Power sharing in the supermodes of a hybrid guide

1. Statement

Guide a: a quantum-dot mesa. Guide b: the silicon strip to which it is bonded. Vacuum wavelength λ₀ = 1310 nm.

Half-mismatch δ = (β_a − β_b)/2, coupling κ > 0, S = √(δ² + κ²). The even supermode carries in the mesa the power fraction

f = ½ (1 + δ/S).

If the mesa alone has power gain g, the modal gain is G = f g to first order in g. The silicon width w enters through β_b. With κ, β_a and g fixed, w therefore sets G.

Plan: solve one two-mode case with whole numbers, derive the formula for all δ and κ, compare, then insert the width and the gain.

2. Premises and conventions

• Fields vary as exp[i(βz − ωt)]. Each guide has one forward mode, with amplitude A (mesa) or B (silicon).
• The two modes are orthogonal and power-normalised: total power = |A|² + |B|².
• Without gain or loss, with β_a, β_b and κ real and independent of z:

dA/dz = iβ_a A + iκB
dB/dz = iκA + iβ_b B

• "Even" means that A and B have the same sign, "odd" that they have opposite signs. For δ ≠ 0 neither mode is mirror-symmetric.

Power check: d(|A|² + |B|²)/dz = 2 Re[iκ(A*B + AB*)] = 0, because A*B + AB* is real.

A supermode keeps its shape: (A, B) = (a, b) exp(iβz). Write β = β̄ + Λ with β̄ = (β_a + β_b)/2. Then

δa + κb = Λa
κa − δb = Λb.

This is a 2×2 eigenvalue problem. One guide has nothing to share, so two modes are the smallest model.

3. Smallest case: three, four, five

Take δ = 3u and κ = 4u, with u > 0 a unit of wavenumber. The matrix in units of u is

[ 3   4 ]
[ 4  −3 ]

Characteristic equation: Λ² − 9u² − 16u² = 0, so Λ = ±5u.

Upper mode, Λ = +5u:
3a + 4b = 5a, so a = 2b.
Normalised: (a, b) = (2, 1)/√5. Same signs, hence even.
Mesa fraction: a² = 4/5. Silicon fraction: 1/5.

Lower mode, Λ = −5u:
3a + 4b = −5a, so b = −2a.
Normalised: (a, b) = (1, −2)/√5. Opposite signs, hence odd.
Mesa fraction: 1/5. Silicon fraction: 4/5.

The two mesa fractions add up to 1, as they must for an orthonormal pair.

4. General statement for two guides

The determinant gives Λ² = δ² + κ², so Λ = ±S.

For Λ = +S the second equation gives κa = (S + δ)b. An unnormalised solution is (a, b) = (S + δ, κ). Since S > |δ| and κ > 0, both entries are positive: the upper mode is the even one.

Fraction in the mesa:

f = (S + δ)² / [(S + δ)² + κ²].

Denominator: S² + 2Sδ + δ² + κ² = 2S² + 2Sδ = 2S(S + δ). Therefore

f = (S + δ)/(2S) = ½ (1 + δ/S).

The odd mode is orthogonal to the even one and has mesa fraction 1 − f.

Comparison with direct solutions:

δ/κ = 3/4: vector (2, 1), direct fraction 4/5. Formula: ½(1 + 3/5) = 4/5.
δ/κ = 0: vector (1, 1), direct fraction 1/2. Formula: ½(1 + 0) = 1/2.
δ/κ = −3/4: vector (1, 2), direct fraction 1/5. Formula: ½(1 − 3/5) = 1/5.

Limits at fixed κ: f → 1 for δ → +∞, and f → 0 for δ → −∞.

Sign of κ: reversing it reverses the relative sign of a and b in each mode. The formula then belongs to the odd mode, which has become the upper one.

5. The fraction as a slope

The even mode has

β = (β_a + β_b)/2 + √[(β_a − β_b)²/4 + κ²].

Differentiate at fixed β_b and κ:

∂β/∂β_a = ½ + δ/(2S) = f.

So a small change of β_a moves the supermode by f times that change. This carries the power fraction over to the gain.

6. Gain in the mesa

Let g be the power gain of the mesa mode alone, including its overlap with the dot layers. The term (g/2)A is added to dA/dz. This replaces β_a by β_a − ig/2. By the slope rule, β changes by −i f g/2 to first order. Power grows as exp(−2 Im β · z), hence

G = f g.

The exact eigenvalue shows what the first order leaves out. The mean wavenumber shifts by −ig/4 and the half-mismatch becomes δ − ig/4:

β = β̄ − ig/4 + √[κ² + (δ − ig/4)²],

with the root that tends to +S for g → 0. Expansion in g gives

G = (g/2)(1 + δ/S) + g³κ²δ/(64 S⁵) + terms of fifth and higher order.

There is no second-order term.

Matched guides, δ = 0: the root is √(κ² − g²/16). For g < 4κ it is real, and both supermodes have G = g/2 exactly. For g > 4κ it is imaginary, and the gains split into g/2 ± 2√(g²/16 − κ²). The lossless fraction 1/2 then no longer gives the gain.

7. Where the silicon width enters

Model of the strip: the silicon film has slab index n_s, and the field vanishes at two side walls a distance w apart. The lowest lateral mode has transverse wavenumber π/w. With k₀ = 2π/λ₀,

β_b = √[(k₀n_s)² − (π/w)²].

Then dβ_b/dw = π²/(β_b w³) > 0. With df/dδ = κ²/(2S³) and dδ/dβ_b = −1/2,

df/dw = −π²κ² / (4 S³ β_b w³) < 0.

Chain of signs: wider silicon, larger β_b, smaller δ, less power in the mesa, less modal gain.

Inverse problem: which width gives a chosen fraction f? From δ/S = 2f − 1,

δ = κ(2f − 1) / (2√[f(1 − f)]).

Then β_b = β_a − 2δ, and

w = π / √[(k₀n_s)² − β_b²],

provided 0 < β_b < k₀n_s.

8. Numbers

Photon energy: hc/λ₀ = 0.946 eV. The compiled fundamental gap of silicon is 1.12 eV at 300 K (Wing 2021). The photon energy is smaller, so one photon alone does not supply the energy for an interband transition. The model takes the silicon strip as lossless.

Assumed parameters of the model:
• mesa effective index β_a/k₀ = 3.25
• silicon slab index n_s = 3.30
• coupling κ = 500 cm⁻¹, the same at each width
• mesa gain g = 20 cm⁻¹, the same at each width

The three directly solved cases become three strips:

δ = +3κ/4: w = 1000 nm, f = 4/5, G = 16 cm⁻¹.
δ = 0: w = 1145 nm, f = 1/2, G = 10 cm⁻¹.
δ = −3κ/4: w = 1379 nm, f = 1/5, G = 4 cm⁻¹.

Widening the strip by 379 nm, from the first case to the last, lowers the modal gain by a factor of 4. The mesa is the same in all three.

The chain of signs in section 7, from wider silicon to less modal gain, is drawn here as G = f g of the even supermode against w. Held fixed are λ₀ = 1310 nm, β_a/k₀ = 3.25, n_s = 3.30, κ = 500 cm⁻¹ and g = 20 cm⁻¹. The gain falls over the whole range shown, and the three directly solved cases lie on the curve.

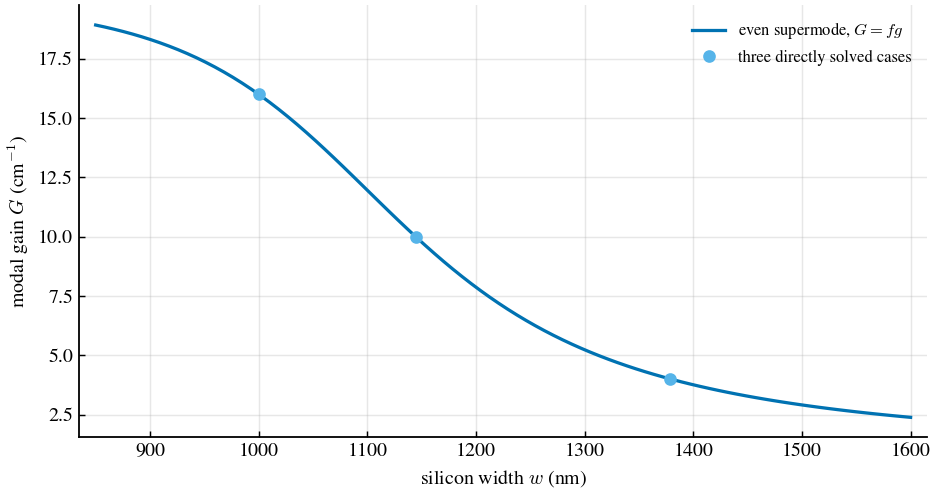

Slope at the matched width, where S = κ and β_b = β_a:

dG/dw = −gπ²/(4κβ_a w³) = −0.0422 cm⁻¹ per nm.

Check of the first-order gain: for the narrowest of the three strips the exact eigenvalue gives a gain larger than 4g/5 by the relative amount 7.68 × 10⁻⁶. The condition g < 4κ of the matched case also holds, since 4κ = 2000 cm⁻¹.

These widths and gains belong to the model with its assumed parameters.

9. A supermode is not a launch into one guide

Put unit power into the mesa at z = 0, without gain. This excites both supermodes. The even one contributes f to the mesa amplitude, the odd one 1 − f. Apart from a common phase,

A(z) = f exp(iSz) + (1 − f) exp(−iSz),
|A|² = f² + (1 − f)² + 2f(1 − f) cos(2Sz).

The average over one beat length π/S is f² + (1 − f)². For f = 4/5 it is 17/25, whereas the even supermode alone holds 4/5 at each z. The formula for f describes a single supermode, not the mean of a beat.

10. Problems

P1. Find the width for a mesa fraction of 9/10, with the parameters of section 8.
Answer: 2f − 1 = 4/5 and √[f(1 − f)] = 3/10, so δ = 4κ/3. Then β_b = β_a − 8κ/3 and w = 919.5 nm. The modal gain is 18 cm⁻¹.

P2. Give the silicon strip a power loss α. At which mismatch does the even mode neither grow nor decay, to first order in g and α?
Answer: the slope rule for β_b gives ∂β/∂β_b = 1 − f, so G = f g − (1 − f)α. G = 0 at f = α/(g + α). The inverse formula then gives δ = κ(α − g)/(2√(αg)). A larger δ, that is a narrower strip, gives net gain.

P3. Show that the odd mode loses mesa gain when the even mode wins it.
Answer: to first order the odd mode has gain (1 − f)g. The two gains add up to g at each width, so a change of width shifts gain from one supermode to the other.